## Thermal placement error of domains between guides

### The spring model

A model silicon-containing block copolymer forms upright lamellae of period $L_0=$ 16 nm in a film of thickness $h=$ 20 nm, annealed at $T=$ 500 K. Two guide domains, numbered $0$ and $n$, are rigidly pinned a distance $nL_0$ apart, with $n=8$. The $n-1$ domains between them are free, one per period. Let $u_j$ be the displacement of domain $j$ from $jL_0$, so that $u_0=u_n=0$. The placement error is the standard deviation $\sigma_j$ of $u_j$ in classical thermal equilibrium.

Along the line, a segment of correlated length $\ell$ is taken to move rigidly and independently of the segments beyond its ends. Its energy is harmonic,

$$E=\frac{k}{2}\sum_{i=1}^{n}(u_i-u_{i-1})^2 ,$$

where $k$ is the stiffness of one period of the segment.

Hold $u_j=x$ and minimise $E$ over the other displacements. The $j$ springs on the left act in series with stiffness $k/j$, and those on the right with $k/(n-j)$. Both sides oppose the displacement, so their stiffnesses add:

$$E_{\min}(x)=\frac{x^2}{2}\left(\frac{k}{j}+\frac{k}{n-j}\right)=\frac{x^2}{2}\,\frac{kn}{j(n-j)} .$$

For a quadratic energy, integrating the Boltzmann factor over the other displacements leaves $e^{-E_{\min}(x)/k_BT}$ times a constant. Hence

$$\sigma_j^2=\frac{k_BT}{k}\,\frac{j(n-j)}{n},\qquad \sigma_{n/2}^2=\frac{n\,k_BT}{4k}\quad(n\text{ even}).$$

Since $j(n-j)=n^2/4-(j-n/2)^2$, the midpoint has the largest variance.

### A wrong attempt

**This attempt is wrong.** Let $k_1$ be the curvature, with respect to the period, of the free energy of one chain. Its assumed value is 2.5 × 10⁻⁴ N/m. The attempt reads:

> The springs are polymer chains, so $k=k_1$. For $n=8$ the midpoint error is
> $$\sigma_4=\sqrt{\frac{2k_BT}{k_1}},$$
> which is 7.43 nm. With a tolerance $s=$ 0.5 nm on the standard deviation, the multiplication is limited to $n\le 4k_1s^2/k_BT=$ 0.0362. No even $n$ qualifies, and eight periods between guides are ruled out.

### The symptom

The answer contains neither $h$ nor $\ell$. Take two identical segments and constrain them to share every displacement $u_j$. Each displacement pattern now costs twice the energy, so the Boltzmann distribution gives half the variance. The attempt gives the same variance for the pair as for one segment, which contradicts this.

### The faulty line

The fault is "$k=k_1$". The coordinate $u_j$ moves a whole segment of line, but the energy assigned to it is that of one chain. The formula for $\sigma_j$ is sound; the stiffness put into it is not.

### The mended derivation

Let the melt be incompressible, with volume $v$ per chain. A period of width $L$ in the segment then contains $Lh\ell/v$ chains. Near its minimum at $L_0$, the free energy per chain is, to second order,

$$f(L)=f_0+\frac{k_1}{2}(L-L_0)^2 .$$

The free energy of period $i$, whose width is $L_i=L_0+u_i-u_{i-1}$, is therefore

$$F_i=\frac{h\ell}{v}L_if(L_i)=\frac{h\ell}{v}\left[f_0L_i+\frac{k_1L_0}{2}(u_i-u_{i-1})^2\right]$$

to second order in the displacements. The terms in $f_0L_i$ sum to a constant, because the pinned guides fix $\sum_i L_i=nL_0$. Comparison with $E$ gives

$$k=Nk_1,\qquad N=\frac{L_0h\ell}{v}.$$

All $N$ chains in one period of the segment contribute to the stiffness. The midpoint error and the limit on even $n$ become

$$\sigma_{n/2}=\sqrt{\frac{n\,k_BT}{4Nk_1}},\qquad n\le\frac{4Nk_1s^2}{k_BT}.$$

### The size of the error

Take an assumed correlated length $\ell=$ 40 nm and an assumed chain volume $v=$ 25 nm$^3$. Then $N=$ 512 and $k=$ 0.128 N/m. For the eight periods:

| Quantity | Wrong, $k=k_1$ | Mended, $k=Nk_1$ |
|---|---:|---:|
| Midpoint error $\sigma_4$ (nm) | 7.43 | 0.328 |
| Bound on even $n$ | 0.0362 | 18.5 |

The slip multiplies the variance by $N$ and the placement error by $\sqrt N=$ 22.6. In this model it overstates the midpoint error by 7.10 nm.

The verdict on the guides is reversed as well. Eight periods meet the tolerance of 0.5 nm, and the largest even multiplication that does so is $n=$ 18. These values belong to the model with its assumed $k_1$, $\ell$ and $v$.

The plot below shows the midpoint error against $n$, drawn as a continuous variable although only even $n$ apply, for both stiffnesses at $T=$ 500 K, with $h=$ 20 nm and $\ell=$ 40 nm held fixed. The mended curve stays below the tolerance until $n=$ 18.5, while the wrong one lies above it over the whole range. On the logarithmic scale the two curves keep a constant separation, the factor $\sqrt N$.

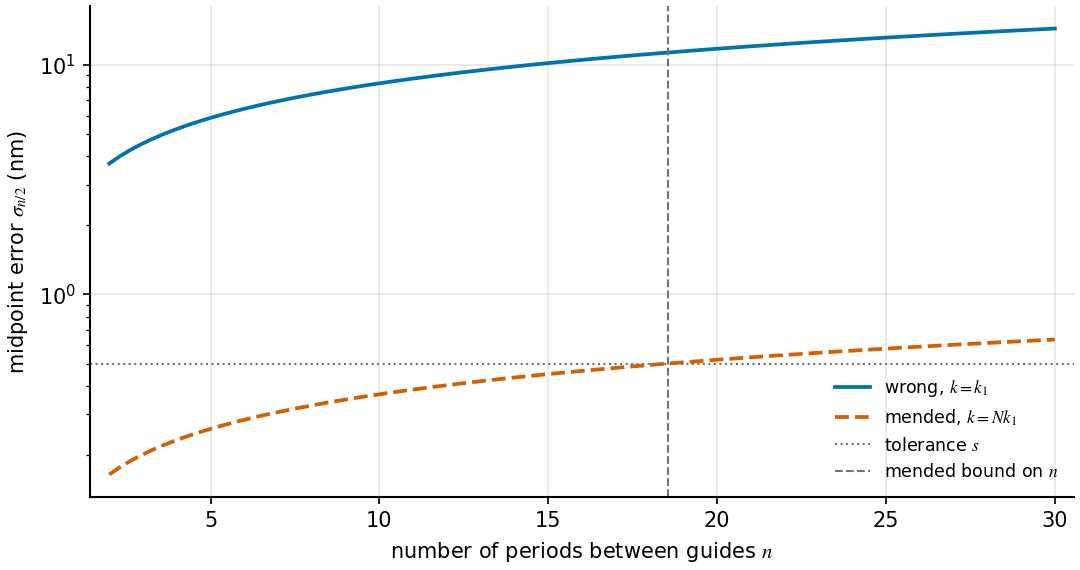

